\section*{Depletion of the substrate under a buried oxide}

\subsection*{Result}

Let a voltage $V>0$, counted from flat band, lie across a buried oxide and the depleted p-type substrate beneath it. Under the premises listed below, the part of $V$ that drops in the substrate is
\begin{equation}
\psi_{\mathrm{sub}}=V+\frac{g^2}{2}-g\sqrt{V+\frac{g^2}{4}},
\qquad
g=\frac{\sqrt{2q\varepsilon_{\mathrm{si}}N_{\mathrm{sub}}}}{C_{\mathrm{box}}},
\label{eq:psi}
\end{equation}
and the effective differential capacitance per unit area is
\begin{equation}
C_{\mathrm{eff}}=\frac{dQ}{dV}=\frac{C_{\mathrm{box}}}{\sqrt{1+V/(g/2)^2}}.
\label{eq:ceff}
\end{equation}
Here $q>0$ is the elementary charge, $\varepsilon_{\mathrm{si}}$ the absolute permittivity of the substrate, $N_{\mathrm{sub}}$ its acceptor density, $C_{\mathrm{box}}$ the oxide capacitance per unit area and $Q$ the magnitude of the depletion charge per unit area. The quantity $g^2$ is a voltage, and every square root denotes the non-negative value.

The drop \eqref{eq:psi} satisfies $0<\psi_{\mathrm{sub}}<V$. The same expression with a plus sign before the square root is \textbf{wrong}. It exceeds the applied voltage at every $V>0$, and it overstates the depletion width by the length $2\varepsilon_{\mathrm{si}}/C_{\mathrm{box}}$, which depends on neither voltage nor doping.

\subsection*{Premises and the voltage balance}

\begin{enumerate}
\item The stack is planar and laterally uniform. The oxide has thickness $t_{\mathrm{box}}$ and permittivity $\varepsilon_{\mathrm{ox}}$, so that $C_{\mathrm{box}}=\varepsilon_{\mathrm{ox}}/t_{\mathrm{box}}$. The substrate fills $x>0$, is thicker than its depletion layer, and has a uniform density of fully ionised acceptors.
\item The potential $\psi(x)$ is zero in the neutral substrate, and $\psi_{\mathrm{sub}}=\psi(0)$. The voltage $V$ is the potential of the back face of the transistor body, which lies on the oxide, measured from its flat-band value. Fixed charges are absorbed in that value, and no charge in the oxide or at its interface with the substrate changes with voltage. The oxide drop $V_{\mathrm{ox}}$ is also counted from flat band.
\item The depletion approximation is adopted: the charge density is $-qN_{\mathrm{sub}}$ for $0<x<W$ and zero for $x>W$.
\item The state is static, and electrons are left out of the substrate charge. The range of $V$ is restricted to $\psi_{\mathrm{sub}}<2\phi_F$, the value that defines the onset of strong inversion. Here $\phi_F=\phi_t\ln(N_{\mathrm{sub}}/n_i)$, $\phi_t=k_BT/q$, and $n_i$ is the intrinsic carrier density.
\end{enumerate}

In the depleted layer Poisson's equation reads $\psi''=qN_{\mathrm{sub}}/\varepsilon_{\mathrm{si}}$. With $\psi(W)=\psi'(W)=0$ its solution is $\psi(x)=qN_{\mathrm{sub}}(W-x)^2/(2\varepsilon_{\mathrm{si}})$. The surface potential and the charge are therefore
\begin{equation}
\psi_{\mathrm{sub}}=\frac{qN_{\mathrm{sub}}W^2}{2\varepsilon_{\mathrm{si}}},
\qquad
Q=qN_{\mathrm{sub}}W=C_{\mathrm{box}}\,g\sqrt{\psi_{\mathrm{sub}}}.
\label{eq:charge}
\end{equation}
The substrate carries the charge $-Q$, so Gauss's law gives $V_{\mathrm{ox}}=Q/C_{\mathrm{box}}=g\sqrt{\psi_{\mathrm{sub}}}$. The two drops add up to the applied voltage:
\begin{equation}
V=\psi_{\mathrm{sub}}+g\sqrt{\psi_{\mathrm{sub}}}.
\label{eq:balance}
\end{equation}

Two abbreviations are used throughout,
\begin{equation}
s=\sqrt{1+\frac{V}{(g/2)^2}}>1,
\qquad
\ell=\frac{\varepsilon_{\mathrm{si}}}{C_{\mathrm{box}}}
=\frac{\varepsilon_{\mathrm{si}}}{\varepsilon_{\mathrm{ox}}}\,t_{\mathrm{box}}.
\label{eq:abbrev}
\end{equation}
The length $\ell$ is the thickness of depleted substrate that has the same capacitance as the oxide. From the definition of $s$ follow $V=g^2(s^2-1)/4$ and $ds/dV=2/(g^2s)$. Equation \eqref{eq:charge} gives $d\psi_{\mathrm{sub}}/dQ=W/\varepsilon_{\mathrm{si}}$, and adding $dV_{\mathrm{ox}}/dQ=1/C_{\mathrm{box}}$ yields the series rule. The width and the capacitance then follow from the drop through
\begin{equation}
W=\frac{2\ell}{g}\sqrt{\psi_{\mathrm{sub}}},
\qquad
C_{\mathrm{eff}}=\frac{C_{\mathrm{box}}}{1+W/\ell}.
\label{eq:series}
\end{equation}

\paragraph{Model stack.}
The numbers below belong to a model of a high-resistivity radio-frequency substrate with $N_{\mathrm{sub}}=1 \times 10^{13}\ \mathrm{cm^{-3}}$, held at $T=300\ \mathrm{K}$ and biased $V=0.25\ \mathrm{V}$ beyond flat band. Its assumed parameters are the relative permittivities $12$ for the substrate and $4$ for the oxide, the oxide thickness $t_{\mathrm{box}}=400\ \mathrm{nm}$, and $n_i=1 \times 10^{10}\ \mathrm{cm^{-3}}$. They give $C_{\mathrm{box}}=8.85\ \mathrm{nF/cm^2}$, $g^2=43.4\ \mathrm{mV}$, $\ell=1.20\ \mu\mathrm{m}$, $s=4.90$ and $2\phi_F=0.357\ \mathrm{V}$.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so are the drop, the width and the capacitance that it reaches.}

To remove the square root from \eqref{eq:balance}, isolate it and square both sides:
\begin{equation}
(V-\psi_{\mathrm{sub}})^2=g^2\psi_{\mathrm{sub}}.
\label{eq:squared}
\end{equation}
Collecting powers gives the quadratic
\begin{equation}
\psi_{\mathrm{sub}}^2-2\psi_{\mathrm{sub}}\Bigl(V+\frac{g^2}{2}\Bigr)+V^2=0,
\label{eq:quadratic}
\end{equation}
whose discriminant is $g^4s^2$ and whose roots are
\begin{equation}
\psi_\pm=V+\frac{g^2}{2}\pm g\sqrt{V+\frac{g^2}{4}}
=\frac{g^2}{4}\,(s\pm1)^2.
\label{eq:roots}
\end{equation}
The attempt now argues that a depleted p-type substrate has a positive surface potential, and that the root with the plus sign must therefore be taken:
\begin{equation}
\psi_{\mathrm{sub}}=\psi_+=V+\frac{g^2}{2}+g\sqrt{V+\frac{g^2}{4}}
\qquad\text{(wrong)}.
\label{eq:wrongpsi}
\end{equation}
Since $\sqrt{\psi_+}=g(s+1)/2$, the relations \eqref{eq:series} turn this into
\begin{equation}
W_+=\ell\,(s+1),
\qquad
C_+=\frac{C_{\mathrm{box}}}{s+2}
\qquad\text{(wrong)}.
\label{eq:wrongwc}
\end{equation}
For the model stack the wrong answer is a substrate drop of $0.378\ \mathrm{V}$, a depletion width of $7.08\ \mu\mathrm{m}$ and a capacitance of $1.28\ \mathrm{nF/cm^2}$. All three are positive and have the proper dimensions, and $C_+$ lies below $C_{\mathrm{box}}$, so these checks do not expose the mistake.

\subsection*{The symptom}

\paragraph{The substrate takes more than the whole voltage.}
The attempt puts $0.378\ \mathrm{V}$ across the substrate when $0.25\ \mathrm{V}$ is applied to substrate and oxide together. The excess is present at every bias, because \eqref{eq:wrongpsi} adds two positive terms to $V$. What remains for the oxide is negative:
\begin{equation}
V-\psi_+=-\frac{g^2}{2}\,(s+1).
\label{eq:negative}
\end{equation}
Gauss's law, applied to the negative acceptor charge of the same solution, demands the positive drop $g\sqrt{\psi_+}=g^2(s+1)/2$. In the model stack the oxide would have to carry $-0.128\ \mathrm{V}$ by subtraction and $+0.128\ \mathrm{V}$ by Gauss's law. The displacement field would point towards the substrate on one side of the interface and towards the body on the other. Such a reversal needs a sheet of charge at the interface, which the premises do not supply.

\paragraph{The depletion layer survives at flat band.}
As $V\to0$, $s$ tends to $1$, and the wrong results tend to
\begin{equation}
\psi_+\to g^2,
\qquad
W_+\to2\ell,
\qquad
C_+\to\frac{C_{\mathrm{box}}}{3}.
\label{eq:wronglimit}
\end{equation}
Flat band is defined by $\psi_{\mathrm{sub}}=0$. The attempt instead leaves the model stack with a band bending of $43.4\ \mathrm{mV}$ and a depleted layer $2.40\ \mu\mathrm{m}$ thick.

\paragraph{A thicker oxide increases the drop.}
At fixed $V$ and doping, $g$ is proportional to $t_{\mathrm{box}}$. For $g\to\infty$ the ratio $\psi_+/g^2$ tends to $1$, so the false drop grows without bound as the body is moved away from the substrate. The balance \eqref{eq:balance} requires $g\sqrt{\psi_{\mathrm{sub}}}<V$, that is $\psi_{\mathrm{sub}}<V^2/g^2$, which tends to zero. The opposite limit is no test: for $g\to0$ both roots tend to $V$.

\paragraph{Three routes to the capacitance disagree.}
For a solution of \eqref{eq:balance}, the derivative of the depletion charge, the derivative of the oxide charge $C_{\mathrm{box}}(V-\psi_{\mathrm{sub}})$ and the series rule describe one quantity. With the false root the first two are
\begin{equation}
\frac{d}{dV}\Bigl(C_{\mathrm{box}}\,g\sqrt{\psi_+}\Bigr)=\frac{C_{\mathrm{box}}}{s},
\qquad
\frac{d}{dV}\Bigl(C_{\mathrm{box}}(V-\psi_+)\Bigr)=-\frac{C_{\mathrm{box}}}{s},
\label{eq:routes}
\end{equation}
while the third is $C_{\mathrm{box}}/(s+2)$. The first of these coincides with the correct result \eqref{eq:ceff}. The reason is that $\sqrt{\psi_+}-\sqrt{\psi_-}=g$, so the charges of the two roots differ by the constant $C_{\mathrm{box}}g^2$, which differentiation removes. A correct capacitance obtained by that route is therefore no evidence that the correct root was chosen.

\subsection*{The faulty line}

The faulty line is \eqref{eq:wrongpsi}. Equations \eqref{eq:squared} to \eqref{eq:roots} are true consequences of the voltage balance, but they are not equivalent to it, because \eqref{eq:squared} is the square of each of the two equations
\begin{equation}
V-\psi=+g\sqrt{\psi}
\qquad\text{and}\qquad
V-\psi=-g\sqrt{\psi}.
\label{eq:branches}
\end{equation}
The first is the voltage balance. The second has the sign of the oxide drop reversed, and \eqref{eq:negative} shows that it is the equation solved by $\psi_+$. Squaring is reversible when the sign of the left side is carried along, so the statement equivalent to \eqref{eq:balance} is
\begin{equation}
(V-\psi_{\mathrm{sub}})^2=g^2\psi_{\mathrm{sub}}
\quad\text{together with}\quad
\psi_{\mathrm{sub}}\le V.
\label{eq:equivalent}
\end{equation}

The condition that the attempt invoked, $\psi_{\mathrm{sub}}>0$, is true but selects nothing. By Vieta's formulas the roots of \eqref{eq:quadratic} satisfy
\begin{equation}
\frac{\psi_++\psi_-}{2}=V+\frac{g^2}{2},
\qquad
\psi_+\psi_-=V^2.
\label{eq:vieta}
\end{equation}
They are real and distinct, with a positive sum and a positive product, so both are positive. The product also shows that $V$ is their geometric mean. One root thus lies below $V$ and the other above it, and the inequality in \eqref{eq:equivalent} selects $\psi_-$.

\subsection*{The mended derivation}

\paragraph{The drop.}
The balance has one solution for each $V>0$, and that solution is \eqref{eq:psi}. Existence and uniqueness hold because the right side of \eqref{eq:balance} is continuous and rises strictly from zero to infinity with $\psi_{\mathrm{sub}}$. To find the solution without squaring the equation, put $u=\sqrt{\psi_{\mathrm{sub}}}\ge0$. Then
\begin{equation}
u^2+gu-V=0.
\label{eq:u}
\end{equation}
The roots of this quadratic have the product $-V<0$, so one is positive and one negative. In this variable the sign does decide, and the admissible root is
\begin{equation}
u=-\frac{g}{2}+\sqrt{V+\frac{g^2}{4}}=\frac{g}{2}\,(s-1).
\label{eq:uroot}
\end{equation}
Inserting it in $\psi_{\mathrm{sub}}=V-gu$ gives
\begin{equation}
\psi_{\mathrm{sub}}=V+\frac{g^2}{2}-g\sqrt{V+\frac{g^2}{4}}
=\frac{g^2}{4}\,(s-1)^2=\psi_-,
\label{eq:mended}
\end{equation}
which proves \eqref{eq:psi}. The plus sign before the square root in $u$ has become a minus sign in $\psi_{\mathrm{sub}}$. The rejected root is $u=-g(s+1)/2$. It corresponds to a negative width $2\ell u/g$, and its square is $\psi_+$, in which that sign can no longer be seen.

\paragraph{Width, charge and capacitance.}
Equations \eqref{eq:charge} and \eqref{eq:series} now give
\begin{equation}
W=\ell\,(s-1),
\qquad
V_{\mathrm{ox}}=\frac{g^2}{2}\,(s-1),
\qquad
Q=\frac{C_{\mathrm{box}}\,g^2}{2}\,(s-1).
\label{eq:state}
\end{equation}
Differentiating the charge with $ds/dV=2/(g^2s)$ yields
\begin{equation}
C_{\mathrm{eff}}=\frac{C_{\mathrm{box}}\,g^2}{2}\cdot\frac{2}{g^2s}
=\frac{C_{\mathrm{box}}}{s},
\label{eq:cproof}
\end{equation}
which proves \eqref{eq:ceff}. The other two routes agree. The series rule has the denominator $1+W/\ell=s$, and $d\psi_{\mathrm{sub}}/dV=1-1/s$ makes the derivative of the oxide charge $C_{\mathrm{box}}/s$ as well. This differential capacitance is distinct from the ratio $Q/V=2C_{\mathrm{box}}/(s+1)$.

\paragraph{The symptoms are gone.}
The voltage divides in the proportions
\begin{equation}
\frac{\psi_{\mathrm{sub}}}{V}=\frac{s-1}{s+1},
\qquad
\frac{V_{\mathrm{ox}}}{V}=\frac{2}{s+1}.
\label{eq:shares}
\end{equation}
Both lie between zero and one, and their sum is one. They are equal at $s=3$, that is at $V/g^2=2$, above which the substrate takes the larger share. In the model stack this crossover lies at $86.9\ \mathrm{mV}$, below the chosen bias. For $V<g^2/4$ the binomial series of $s$ gives
\begin{equation}
\psi_{\mathrm{sub}}=\frac{V^2}{g^2}\Bigl(1-\frac{V}{g^2/2}+\dots\Bigr),
\qquad
C_{\mathrm{eff}}=C_{\mathrm{box}}\Bigl(1-\frac{V}{g^2/2}+\dots\Bigr).
\label{eq:small}
\end{equation}
The drop thus vanishes both at flat band and in the limit of a thick oxide.

\paragraph{Range.}
Since the drop rises with $V$, premise 4 confines the solution to
\begin{equation}
0<V<V_{\mathrm{inv}}=2\phi_F+g\sqrt{2\phi_F}.
\label{eq:range}
\end{equation}
The model stack has $V_{\mathrm{inv}}=0.482\ \mathrm{V}$, so the chosen bias lies inside the range.

\subsection*{Size of the error}

The false root overstates the drop by
\begin{equation}
\psi_+-\psi_-=g^2s,
\qquad
\frac{\psi_+}{\psi_-}=\Bigl(\frac{s+1}{s-1}\Bigr)^2,
\label{eq:errpsi}
\end{equation}
as follows from \eqref{eq:roots}. Comparing \eqref{eq:wrongwc} with \eqref{eq:state} and \eqref{eq:cproof} gives the errors of the width and of the series capacitance:
\begin{equation}
W_+-W=2\ell,
\qquad
\frac{C_+-C_{\mathrm{eff}}}{C_{\mathrm{eff}}}=-\frac{2}{s+2}.
\label{eq:errwc}
\end{equation}
The first of these proves the statement about the width made at the outset. For the model stack at $V=0.25\ \mathrm{V}$ the two sets of values are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Correct root & False root (wrong) \\
\hline
Substrate drop (V) & $0.165$ & $0.378$ \\
$V$ minus substrate drop (V) & $0.0847$ & $-0.128$ \\
Depletion width ($\mu$m) & $4.68$ & $7.08$ \\
Depletion charge (nC/cm$^2$) & $0.750$ & $1.13$ \\
Series capacitance (nF/cm$^2$) & $1.81$ & $1.28$ \\
\hline
\end{tabular}
\end{center}

The drop is too large by $213\ \mathrm{mV}$, or by a factor of $2.29$. The width and the charge are too large by $51$ per cent. The capacitance between body and substrate is too small by $29$ per cent, so the attempt understates this parasitic coupling.

The false root also misjudges the state of the substrate. It obeys the second equation of \eqref{eq:branches} and rises from $g^2$, which in the model stack is less than $2\phi_F$. It therefore reaches $2\phi_F$ at $V=2\phi_F-g\sqrt{2\phi_F}=0.233\ \mathrm{V}$, too early by $0.249\ \mathrm{V}$. At the chosen bias it would declare the substrate strongly inverted, whereas the correct drop is still $192\ \mathrm{mV}$ short of $2\phi_F$.

By \eqref{eq:errpsi} and \eqref{eq:errwc}, the absolute error of the drop grows with $V$, while the relative errors grow towards flat band. There $\psi_+/\psi_-$ diverges as $g^4/V^2$, and the relative error of the capacitance tends to $-2/3$. The next table gives the trend within the depletion approximation, at voltages that all satisfy \eqref{eq:range}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ (V) & $\psi_-$ (mV) & $\psi_+$ (mV, wrong) & $\psi_+/\psi_-$ & $C_+/C_{\mathrm{eff}}$ \\
\hline
$0.05$ & $20.3$ & $123$ & $6.06$ & $0.542$ \\
$0.10$ & $52.3$ & $191$ & $3.65$ & $0.615$ \\
$0.25$ & $165$ & $378$ & $2.29$ & $0.710$ \\
$0.40$ & $288$ & $555$ & $1.93$ & $0.755$ \\
\hline
\end{tabular}
\end{center}

\subsection*{The error of the root compared with that of the depletion approximation}

The false root remains excluded when premise 3 is replaced by a Boltzmann distribution of holes, $N_{\mathrm{sub}}e^{-\psi/\phi_t}$. The drop $\psi_B$ of that model satisfies
\begin{equation}
\psi_-<\psi_B<V<\psi_+.
\label{eq:order}
\end{equation}
To prove this, multiply Poisson's equation $\psi''=(qN_{\mathrm{sub}}/\varepsilon_{\mathrm{si}})(1-e^{-\psi/\phi_t})$ by $\psi'$ and integrate from the neutral substrate to the interface. The result is $Q=C_{\mathrm{box}}\,g\sqrt{F(\psi_B)}$, and the balance becomes
\begin{equation}
V=\psi_B+g\sqrt{F(\psi_B)},
\qquad
F(\psi)=\psi-\phi_t+\phi_t\,e^{-\psi/\phi_t}.
\label{eq:boltzmann}
\end{equation}
For $\psi>0$ the function $F$ is the integral, from zero to $\psi$, of a quantity between zero and one, so $0<F(\psi)<\psi$. The lower bound gives $\psi_B<V$. The upper bound gives $\psi_B+g\sqrt{\psi_B}>V$, and hence $\psi_B>\psi_-$.

Differentiating \eqref{eq:boltzmann} and the charge with respect to $\psi_B$ gives the capacitance
\begin{equation}
C_B=C_{\mathrm{box}}
\left[1+\frac{2\sqrt{F(\psi_B)}}{g\,\bigl(1-e^{-\psi_B/\phi_t}\bigr)}\right]^{-1}.
\label{eq:cb}
\end{equation}
At flat band $F/\psi_B^2$ tends to $1/(2\phi_t)$, so $C_B$ tends to $C_{\mathrm{box}}/(1+\sqrt{2\phi_t}/g)$, which is $0.478\,C_{\mathrm{box}}$ in the model stack. The limit $C_{\mathrm{eff}}\to C_{\mathrm{box}}$ in \eqref{eq:small} is thus a property of premise 3.

At $V=0.25\ \mathrm{V}$ the numerical solution of \eqref{eq:boltzmann} is $\psi_B=0.171\ \mathrm{V}$, with $C_B=1.90\ \mathrm{nF/cm^2}$. The closed solution lies below these values by $3.2$ per cent in the drop and by $5.0$ per cent in the capacitance. At this bias the depletion approximation shifts the drop by $5.4\ \mathrm{mV}$, and the false root shifts it by $213\ \mathrm{mV}$, which is $39$ times as much.

The substrate drop is plotted against $V$ for the model stack, with $N_{\mathrm{sub}}=1 \times 10^{13}\ \mathrm{cm^{-3}}$, $t_{\mathrm{box}}=400\ \mathrm{nm}$ and $T=300\ \mathrm{K}$ held fixed. The correct root $\psi_-$ runs just below the Boltzmann result $\psi_B$, and both stay under the line on which the substrate would take the whole voltage. The false root $\psi_+$ lies above that line at every bias and crosses $2\phi_F$ already at $0.233\ \mathrm{V}$, whereas $\psi_-$ reaches it only at $V_{\mathrm{inv}}=0.482\ \mathrm{V}$.

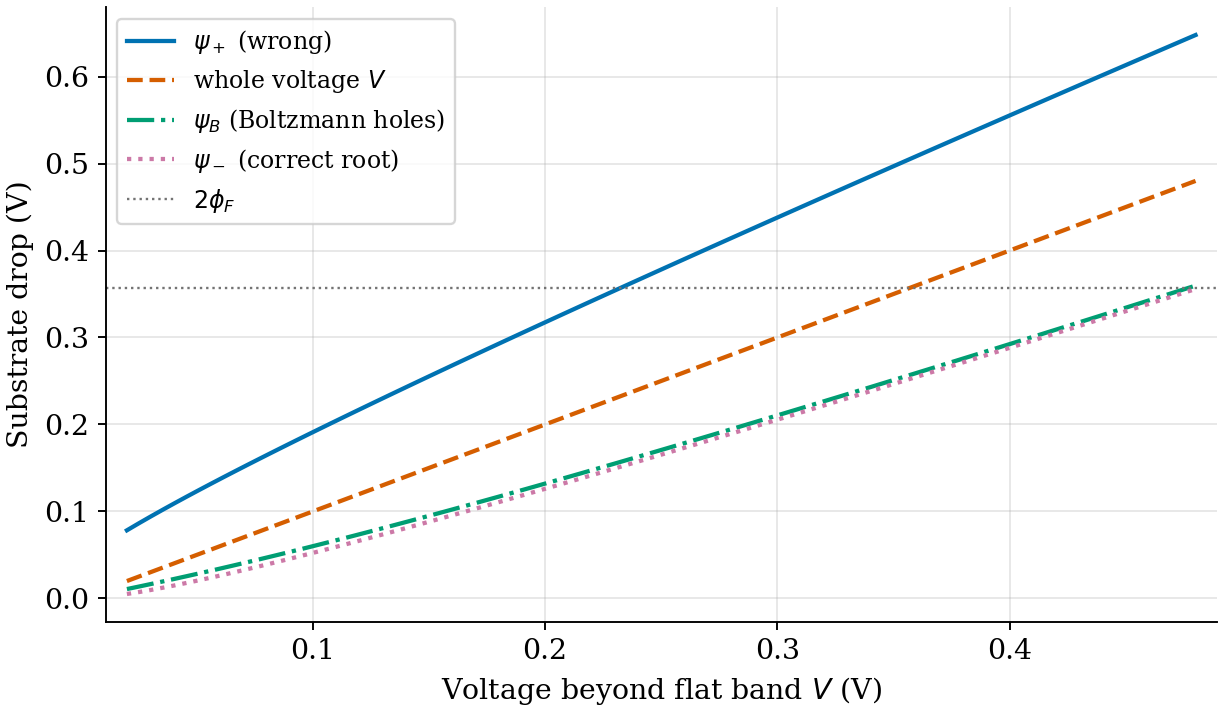

